**Pt(111) mounds: how does the specular X-ray rod respond to more Pt, a new q, or heating?**

QUESTION

A Pt(111) contact layer has grown into three-dimensional mounds. I describe it by a model in which the layers above the last full one have occupancies β, β², β³, …, with an assumed β = 0.5 and an assumed layer spacing d = 0.23 nm. The detector sits on the specular rod at the anti-Bragg position, q d = π, where q is the momentum transfer along the surface normal.

What happens to the attenuation of the rod and to the rms roughness if I change one thing at a time?

(1) One monolayer of Pt is added, and all of it goes into the mounds.
(2) One monolayer is added, and it raises the whole surface by one layer.
(3) q is halved.
(4) The Pt is heated by 100 K from 293 K while q stays fixed.

I would like the sign and a rough size by reasoning first, then the numbers.

ANSWER

**The two formulas**

Premises: the X-rays scatter once, absorption is taken to zero at the end, all layers have the same spacing, and a full layer scatters equally at every height. The rod intensity is the squared modulus of the laterally averaged amplitude. A denotes this intensity divided by that of a flat surface at the same q and temperature.

Number the last full layer 0 and write φ = q d. A fraction β^n of the area is filled at layer n, so the fraction of columns that end at layer n is

P(n) = β^n − β^(n+1) = (1 − β) β^n, n = 0, 1, 2, …

For φ not a multiple of 2π, a column that ends at layer n scatters like one that ends at layer 0, times exp(iφn). The average over columns therefore multiplies the flat-surface amplitude by

Σ P(n) exp(iφn) = (1 − β) / (1 − β exp(iφ)),

and the squared modulus is

A = (1 − β)² / (1 + β² − 2β cos φ).

For the roughness, let m be the amount of Pt above the last full layer, in monolayers:

m = β + β² + β³ + … = β/(1 − β).

This is also the mean of n. The mean of n(n − 1) is 2β²/(1 − β)² = 2m², so the variance of n is 2m² + m − m² = m(m + 1) = β/(1 − β)². The rms roughness is

σ = d √β / (1 − β).

**One form for all the predictions**

The denominator of A equals (1 − β)² + 4β sin²(φ/2). Dividing by (1 − β)² gives

A = 1/(1 + X), with X = 4 (σ/d)² sin²(φ/2).

If a change multiplies X by k > 1, then A is divided by

(1 + kX)/(1 + X) = k − (k − 1)/(1 + X),

which lies between 1 and k. So it is enough to ask what happens to X.

In the starting state m = 1, σ = 0.325 nm and, at φ = π, X = 8 and A = 0.111.

**(1) One monolayer into the mounds**

Reasoning: the last full layer stays where it is and the profile is taken to remain geometric, so m grows by 1. The variance m(m + 1) becomes (m + 1)(m + 2), and X is multiplied by k = (m + 2)/m. The roughness must rise by the factor √k, and A must fall by a factor between 1 and k = 3.

Calculation: the new occupancy parameter is β = m/(1 + m), taken with the new m, which gives β = 0.667. The roughness rises from 0.325 nm to 0.563 nm. The attenuation factor falls from 0.111 to 0.0400, so the rod becomes weaker by a factor of 2.78.

**(2) One monolayer under the whole profile**

Reasoning: every column now ends one layer higher. All terms in the average gain the same factor exp(iφ), whose modulus is 1. The differences in height between columns are unchanged too. Both effects must be zero.

Calculation: the sum Σ P(n) exp(iφ(n + 1)) equals exp(iφ) (1 − β)/(1 − β exp(iφ)). Its squared modulus is again A = 0.111, and σ stays at 0.325 nm.

Changes (1) and (2) use the same amount of Pt. The rod therefore responds to how the Pt is distributed over the heights, and the deposited amount by itself does not fix A.

**(3) q halved**

Reasoning: the surface is untouched, so σ cannot change. The phase φ drops from π to π/2, and sin²(φ/2) drops from 1 to 1/2. X is halved, so A must rise by a factor between 1 and 2.

Calculation: q goes from 13.7 nm⁻¹ to 6.83 nm⁻¹, and A goes from 0.111 to 0.200. The ratio is 1.80. This is the change in the attenuation factor; the flat-surface intensity, by which the measured intensity must be divided, also depends on q.

The new position also changes the response to growth. The divisor k − (k − 1)/(1 + X) increases with X, so the monolayer of change (1) must weaken the rod less at φ = π/2 than at φ = π. The calculation gives a factor of 2.60 instead of 2.78.

**(4) Heating at fixed q**

Here the Pt is taken as free to expand, β is held fixed, and the linear expansion coefficient of 8.8 ppm/K (compiled value at 293 K, Kaye and Laby Online, NPL) is taken as constant over the interval. The spacing d then grows by the fraction ε = 0.0880 %, and so do σ and φ.

Reasoning at φ = π: sin²(φ/2) has its maximum there. Any shift of φ lowers X, so A must rise, and the rise must be of second order in ε.

Calculation: φ becomes π(1 + ε), so sin²(φ/2) = cos²(πε/2) ≈ 1 − (πε/2)². To this order A rises by the fraction

[X/(1 + X)] (πε/2)².

The full formula gives a fractional rise of 1.7 × 10⁻⁶. The roughness grows by 0.286 pm.

Reasoning at φ = π/2: sin²(φ/2) now increases with φ. Expansion raises X, so A must fall, and the fall is of first order in ε. Differentiating A = 1/(1 + X) gives

δA/A = −[X/(1 + X)] φ cot(φ/2) ε.

The bracket is below 1 and cot(π/4) = 1, so to first order the fall must be smaller than (π/2) ε = 0.138 %.

Calculation: with X = 4, the full formula gives a fall of 0.110 %. The roughness grows by the same 0.286 pm as before, because σ does not depend on q.

The same heating thus changes A in opposite directions at the two detector positions. If q is instead readjusted so that q d keeps its value, X stays the same and A does not change at either position, while σ still grows with d.

The attenuation factor A is plotted on a logarithmic scale against the phase q d, for the starting mounds (β = 0.5) and for the mounds after change (1) (β = 0.667). Both curves are still falling at q d = π/2 and reach their minimum at q d = π, so a small increase of the phase lowers A at the first position and raises it slightly at the second. The gap between the curves is wider at π than at π/2, which is the stronger response to the added monolayer found above.

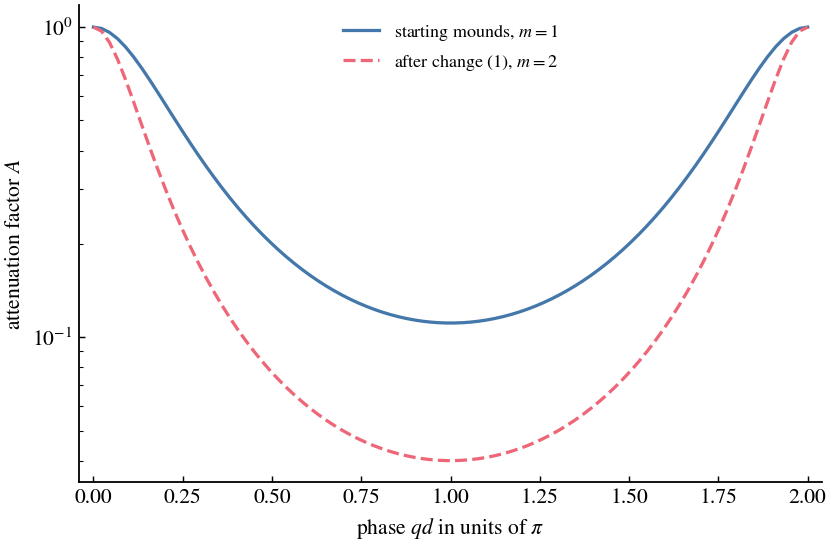

